Appendix. Lens condition for matching two Gaussian waists

Premises and conventions

Light of vacuum wavelength λ travels along z in air, whose refractive index is set to 1, so that k = 2π/λ. The field is scalar and is written u(r, z) exp[i(ωt − kz)], where r is the distance from the axis. The envelope u is taken to obey the paraxial equation

∇⊥²u = 2ik ∂u/∂z,   with ∇⊥² = ∂²/∂r² + (1/r) ∂/∂r.   (1)

The radius of a beam is the value of r at which the intensity has fallen to 1/e² of its axial value. The waist is the smallest radius along the beam. The lens is thin, centred, lossless and unlimited in aperture: it multiplies the envelope by exp[ikr²/(2f)], with f > 0 for a converging lens. No surface reflects. The input waist w₁ lies a distance d₁ before the lens, and the required output waist w₂ lies a distance d₂ behind it. All results below hold under these premises.

Problem 1. The beam parameter

Show that, for constants A and b > 0,

u = (A/q) exp[−ikr²/(2q)],   q = z + ib,   (2)

solves Eq. (1). Find the beam radius and the change of q over a distance d.

Solution. Differentiation gives

∇⊥²u = (−2ik/q − k²r²/q²) u,
∂u/∂z = [−1/q + ikr²/(2q²)] u.

The first line is 2ik times the second, as required. Since 1/q = (z − ib)/(z² + b²), the intensity varies across the beam as exp[−kbr²/(z² + b²)]. Equating this to exp(−2r²/w²) gives

w(z) = w₀ √(1 + z²/b²),   b = πw₀²/λ.   (3)

The waist w₀ lies at z = 0, and b is called the Rayleigh length. The real part of q is thus the distance travelled past the waist, and the imaginary part fixes the size of the waist. Propagation over a distance d replaces q by q + d. The Rayleigh lengths of the two waists to be matched are denoted z₁ = πw₁²/λ and z₂ = πw₂²/λ.

Problem 2. The waist behind a lens

Find the position and size of the waist that the lens forms from w₁. What is the largest waist that a given converging lens can form from it?

Solution. The beam reaches the lens with q = d₁ + iz₁. Multiplying Eq. (2) by the lens factor gives another Gaussian, with parameter q′:

1/q′ = 1/q − 1/f,   or equivalently   (q − f)(q′ + f) = −f².   (4)

Let the new waist w′ lie a distance d′ behind the lens and have Rayleigh length z′, so that q′ = −d′ + iz′. Measure the distances from the focal planes by setting x₁ = d₁ − f and x′ = d′ − f. Equation (4) becomes

(x₁ + iz₁)(x′ − iz′) = f².   (5)

Dividing by x₁ + iz₁ and separating real and imaginary parts gives

x′ = f²x₁/(x₁² + z₁²),   z′ = f²z₁/(x₁² + z₁²).

Because w′/w₁ = √(z′/z₁), a converging lens forms the waist

w′ = w₁f/√(x₁² + z₁²).   (6)

This is largest at x₁ = 0, with the input waist in the front focal plane, where it equals λf/(πw₁).

Problem 3. The matching condition

For a converging lens, find all distances d₁ and d₂ for which w₁ is imaged onto w₂, and the condition under which they exist.

Solution. Put z′ = z₂ and x′ = x₂ = d₂ − f in Eq. (5). Its real and imaginary parts are

x₁x₂ + z₁z₂ = f²,   x₂z₁ = x₁z₂.   (7)

Define the length

f₀ = √(z₁z₂) = πw₁w₂/λ.   (8)

The second of Eqs. (7) gives x₂ = (w₂/w₁)²x₁, so x₁ and x₂ have the same sign or vanish together. Substitution into the first gives

(w₂/w₁)² x₁² = f² − f₀².

A real x₁ exists if and only if

f ≥ f₀,   (9)

and the distances are then

d₁ = f + s (w₁/w₂) √(f² − f₀²),
d₂ = f + s (w₂/w₁) √(f² − f₀²),   (10)

with the same sign s = +1 or s = −1 in both lines. Condition (9) states that the largest waist of Problem 2, λf/(πw₁), is at least w₂. At f = f₀ the two solutions merge, and both waists lie in the focal planes.

Problem 4. Solutions with the lens between the waists

When the waists lie on two facets, the lens has to stand between them, which requires d₁ ≥ 0 and d₂ ≥ 0. Which solutions satisfy this? Can a diverging lens be used?

Solution. For s = +1 both distances are at least f, so this branch is allowed for every f ≥ f₀.

For s = −1, suppose first that w₁ > w₂. Then d₁ ≤ d₂, and the requirement reduces to f ≥ (w₁/w₂)√(f² − f₀²). Squaring and collecting the terms in f² gives

f₀ ≤ f ≤ f₁,   f₁ = f₀w₁/√(w₁² − w₂²).   (11)

For w₁ < w₂ the two waists exchange roles. For w₁ = w₂ both distances equal f − √(f² − f₀²), which is positive, and there is no upper limit on f.

Equations (7) hold for either sign of f. If f < 0 and neither distance is negative, then x₁ ≥ |f| and x₂ ≥ |f|. Hence x₁x₂ + z₁z₂ > f², in contradiction to the first of Eqs. (7). A single diverging lens between the facets cannot match them.

Problem 5. Coupling without a perfect match

The fraction of the power of a beam u that enters a mode v is taken to be the normalised overlap

η = |∫ u v* dS|² / (∫ |u|² dS ∫ |v|² dS),   (12)

with the integrals taken over a transverse plane. Find η for arbitrary d₁ and d₂ when the receiving mode has its waist w₂ in the plane at d₂. Then find the best coupling for 0 < f < f₀.

Solution. Take two coaxial Gaussians exp[−ikr²/(2q)] and exp[−ikr²/(2p)], with complex parameters q and p in the plane of integration. The formula ∫ exp(−γr²) dS = π/γ, valid for Re γ > 0, gives the overlap integral 2πqp*/[ik(p* − q)]. The two norms are π|q|²/(k Im q) and π|p|²/(k Im p). Therefore

η = 4 (Im q)(Im p)/|q − p*|².   (13)

For two waists in direct contact, q = iz₁ and p = iz₂, so the coupling without a lens is

η₀ = 4w₁²w₂²/(w₁² + w₂²)².   (14)

With the lens, Eq. (4) followed by propagation over d₂ gives q = x₂ − f²/(x₁ + iz₁) at the receiving plane, while p = iz₂. Equation (13) becomes

η = 4f²f₀²/D,   D = |(x₁ + iz₁)(x₂ + iz₂) − f²|².   (15)

Multiplying out and using z₁z₂ = f₀², one can arrange D in two ways:

D = 4f²f₀² + (x₁x₂ + f₀² − f²)² + (x₁z₂ − x₂z₁)²,   (16)

D = (f² + f₀²)² + (x₁x₂)² + [x₁²z₂² + x₂²z₁² − 2f²x₁x₂].   (17)

By Eq. (16), η = 1 if and only if the last two squares vanish, which reproduces Eqs. (7).

For f < f₀ use Eq. (17). The inequality x₁²z₂² + x₂²z₁² ≥ 2f₀²|x₁x₂| shows that the square bracket is not negative. D is therefore smallest at x₁ = x₂ = 0. The best arrangement puts both waists in the focal planes and gives

η_max = 4f²f₀²/(f² + f₀²)²,   (18)

which is less than 1.

Equation (16) also gives the cost of placing the facets by the ray rule 1/d₁ + 1/d₂ = 1/f with d₂/d₁ = w₂/w₁. That rule yields x₁ = fw₁/w₂ and x₂ = fw₂/w₁, which is Eq. (10) with s = +1 and f₀ set to zero. Then x₁x₂ = f² and x₁z₂ = x₂z₁, so

η_ray = 4f²/(4f² + f₀²).   (19)

Problem 6. From a fibre to an edge coupler

A fibre mode of radius w₁ = 5.2 µm is to be matched to an edge-coupler mode of radius w₂ = 2 µm. Both are modelled as circular Gaussians with their waists on the facets, at an assumed wavelength of 1.55 µm.

(a) Find the coupling without a lens and the shortest focal length that gives a match.
(b) Find the best arrangements for three model lenses with assumed focal lengths of 15, 22 and 100 µm.
(c) For the last lens, find how far the chip can move along or across the axis before the loss reaches 1 dB.

Solution. (a) The Rayleigh lengths are z₁ = 54.8 µm and z₂ = 8.11 µm. Direct contact gives η₀ = 0.449 by Eq. (14), a loss of −10 log₁₀ η₀ = 3.48 dB. By Eqs. (8) and (9), a match requires a focal length of at least

f₀ = 21.1 µm.

By Eq. (11), the branch s = −1 is available up to f₁ = 22.8 µm.

(b) The 15 µm lens has f < f₀ and cannot match the modes. Its best arrangement is d₁ = d₂ = f, for which Eq. (18) gives η_max = 0.893.

The 22 µm lens lies between f₀ and f₁, so both solutions of Eq. (10) are allowed:

s = +1:   d₁ = 38.4 µm,   d₂ = 24.4 µm;
s = −1:   d₁ = 5.62 µm,   d₂ = 19.6 µm.

The 100 µm lens has f > f₁. The branch s = −1 would need the negative distance d₁ = −154 µm, which leaves

s = +1:   d₁ = 354.2 µm,   d₂ = 137.6 µm.

Equation (3) gives a beam radius at the lens of 34.0 µm, whether it is evaluated from the fibre side or from the chip side. The ray rule would instead place the facets at 360.0 µm and 138.5 µm and, by Eq. (19), couple a fraction 0.989 of the power.

The plot below shows the coupling against the focal length for the best arrangement and for the ray rule, with w₁ = 5.2 µm, w₂ = 2 µm and λ = 1.55 µm held fixed. The best coupling follows Eq. (18) up to f₀ = 21.1 µm and equals 1 from there on, while a very short lens couples less than direct contact does. The ray rule gives only 4/5 at f₀ and approaches a perfect match only for f ≫ f₀.

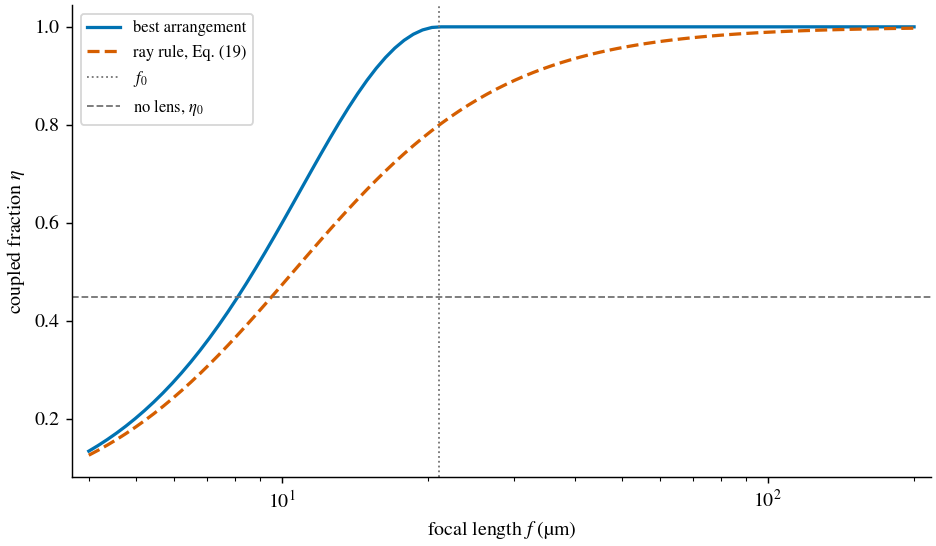

(c) Start from the matched arrangement. Moving the chip along the axis by δ gives q = δ + iz₂ and p = iz₂ in Eq. (13), so

η = 1/[1 + δ²/(4z₂²)].

Moving it instead by a along a transverse coordinate y makes the integrand of the overlap in Eq. (12) proportional to exp{−[y² + (y − a)²]/w₂²}. Since y² + (y − a)² = 2(y − a/2)² + a²/2, the overlap integral falls by the factor exp[−a²/(2w₂²)], and

η = exp(−a²/w₂²).

A loss of 1 dB corresponds to η = 0.794. Solving for each displacement separately gives

|δ| = 2z₂ √(1/η − 1) = 8.25 µm,
|a| = w₂ √(−ln η) = 0.960 µm.

In this model the 100 µm lens, placed 354.2 µm from the fibre and 137.6 µm from the chip, removes the 3.48 dB mismatch loss. The loss stays within 1 dB for a chip displacement of up to 8.25 µm along the axis or up to 0.960 µm across it.